Dear Anna,

The delay of a self-induced-transparency pulse in ruby at nanosecond durations depends on how the pulse's bandwidth compares with the linewidth. Below is a derivation that goes wrong on this point, followed by its repair.

**Model.** Two-level ions sit in a lossless, dispersionless host of index $n$, where light travels at $u=c/n$. The field is a resonant plane wave with a slowly varying envelope and real Rabi frequency $\Omega$, and relaxation is left out. The detunings $\Delta$ follow an even distribution $g(\Delta)$ with $\int g\,d\Delta=1$. The Bloch components start at $X=Y=0$, $W=-1$ and obey

$$\dot X=-\Delta Y,\quad \dot Y=\Delta X+\Omega W,\quad \dot W=-\Omega Y, \tag{1}$$

$$\Big(\partial_z+\tfrac1u\partial_t\Big)\Omega=\kappa\int g\,Y\,d\Delta. \tag{2}$$

The coupling $\kappa>0$ is proportional to the ion density. For a weak field growing as $e^{\epsilon t}$, (1) gives $Y=-\Omega\,\epsilon/(\epsilon^2+\Delta^2)$. As $\epsilon\to0$, (2) becomes $\partial_z\Omega=-\pi\kappa g(0)\Omega$. The intensity absorption coefficient at line centre is therefore $\alpha=2\pi\kappa g(0)$.

The line is a Lorentzian of half-width $\gamma$ in angular frequency, so $g(0)=1/(\pi\gamma)$ and $\kappa=\alpha\gamma/2$. I have no measured ruby data here. I assume $\gamma=$ 10⁸ s⁻¹, $\alpha=$ 4 cm⁻¹ and $n=$ 1.8, and the numbers below belong to this model. The rod is 5 cm long and the pulse parameter is $\tau=$ 1 ns, so $\gamma\tau=$ 0.100.

## The attempt (wrong)

The pulse $\Omega=(2/\tau)\,\mathrm{sech}[(t-z/v)/\tau]$ travels with

$$\frac1v-\frac1u=\frac{\alpha\tau^2}{2\pi g(0)}\int\frac{g(\Delta)}{1+\Delta^2\tau^2}\,d\Delta. \tag{3}$$

"Take $g$ as constant across the width $1/\tau$ of the other factor:

$$\int\frac{g(\Delta)}{1+\Delta^2\tau^2}\,d\Delta= g(0)\,\frac{\pi}{\tau}. \tag{4}$$

Hence $1/v-1/u=\alpha\tau/2$, and the rod delays the pulse by 10 ns relative to the bare host."

## The symptom

Multiply (2) by $\Omega$ and use $\Omega Y=-\dot W$. For a pulse of fixed shape, $\partial_z=-(1/v)\partial_t$. Integrating from the time before the pulse gives

$$\Big(\frac1v-\frac1u\Big)\frac{\Omega^2}{2}=\kappa\,\big(\langle W\rangle+1\big),\qquad \langle W\rangle=\int g\,W\,d\Delta. \tag{5}$$

At the peak $\Omega=2/\tau$. The attempted velocity then demands $\langle W\rangle=-1+2/(\gamma\tau)=$ 19. But (1) conserves $X^2+Y^2+W^2=1$, so $\langle W\rangle$ cannot exceed 1. The ions would have to store more energy than they can hold.

## The faulty line

Equation (3) is sound; the fault is (4). It needs a line much broader than $1/\tau$, whereas here $\gamma<1/\tau$. The distribution $g$ falls off before the factor $1/(1+\Delta^2\tau^2)$ does, so $g(0)$ cannot be pulled out of the integral.

## The mended derivation

Put $s=(t-z/v)/\tau$ and $f=1/(1+\Delta^2\tau^2)$. The solution of (1) for the sech pulse is

$$X=2f\Delta\tau\,\mathrm{sech}\,s,\quad Y=2f\,\mathrm{sech}\,s\tanh s,\quad W=-1+2f\,\mathrm{sech}^2 s.$$

In the second Bloch equation the terms linear in $\mathrm{sech}\,s$ match because $f\Delta^2\tau^2-1=-f$. Since $X$ is odd in $\Delta$ and $g$ is even, $\int gX\,d\Delta=0$ and the field's phase stays constant.

The left side of (2) is $(1/v-1/u)(2/\tau^2)\,\mathrm{sech}\,s\tanh s$, and the right side is $2\kappa\,\mathrm{sech}\,s\tanh s\int gf\,d\Delta$. Therefore

$$\frac1v-\frac1u=\kappa\tau^2\int g f\,d\Delta,$$

which is (3) once $\kappa=\alpha/[2\pi g(0)]$ is inserted. For the Lorentzian the integral is $1/(1+\gamma\tau)$, so

$$\boxed{\frac1v-\frac1u=\frac{\alpha\tau}{2}\,\frac{\gamma\tau}{1+\gamma\tau}} \tag{6}$$

The two limits are

- broad line, $\gamma\tau\to\infty$: $\alpha\tau/2$;
- sharp line, $\gamma\tau\to0$: $\alpha\gamma\tau^2/2=\kappa\tau^2$, so the delay scales as $\tau^2$.

These two limits of (6) are the straight lines in the plot of the rod's delay against $\tau$, with $\gamma=$ 10⁸ s⁻¹, $\alpha=$ 4 cm⁻¹ and the rod length of 5 cm held fixed. The mended delay follows the sharp-line limit for short pulses and bends towards the broad-line limit, which is the attempt's formula, for long ones. The limits cross at $\gamma\tau=1$, here $\tau=$ 10 ns, where the mended delay is half of either.

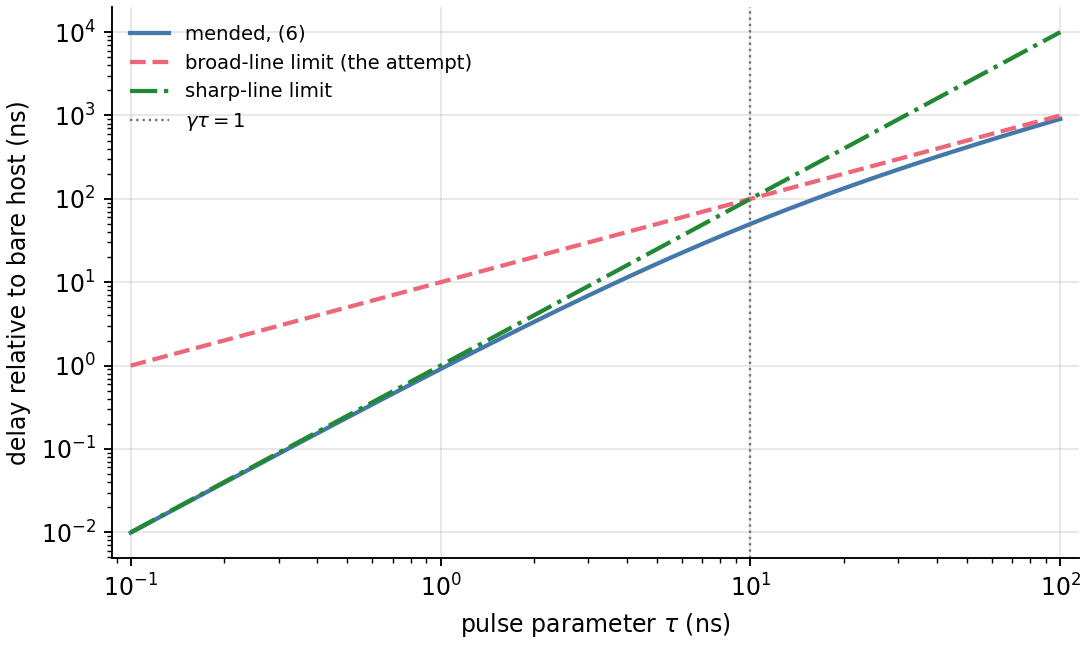

## The size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Delay in the rod (ns) | 10 | 0.909 |
| $v/c$ | 0.0162 | 0.138 |
| Peak $\langle W\rangle$ from (5) | 19 | 0.818 |

The attempt overstates the delay by the factor $1+1/(\gamma\tau)=$ 11, or by 9.09 ns.

You can test this by doubling $\tau$ and halving the peak $\Omega$, which keeps the pulse area at $2\pi$. The wrong formula predicts a delay 2 times as long; (6) predicts a factor of 3.67.

Yours,
Martin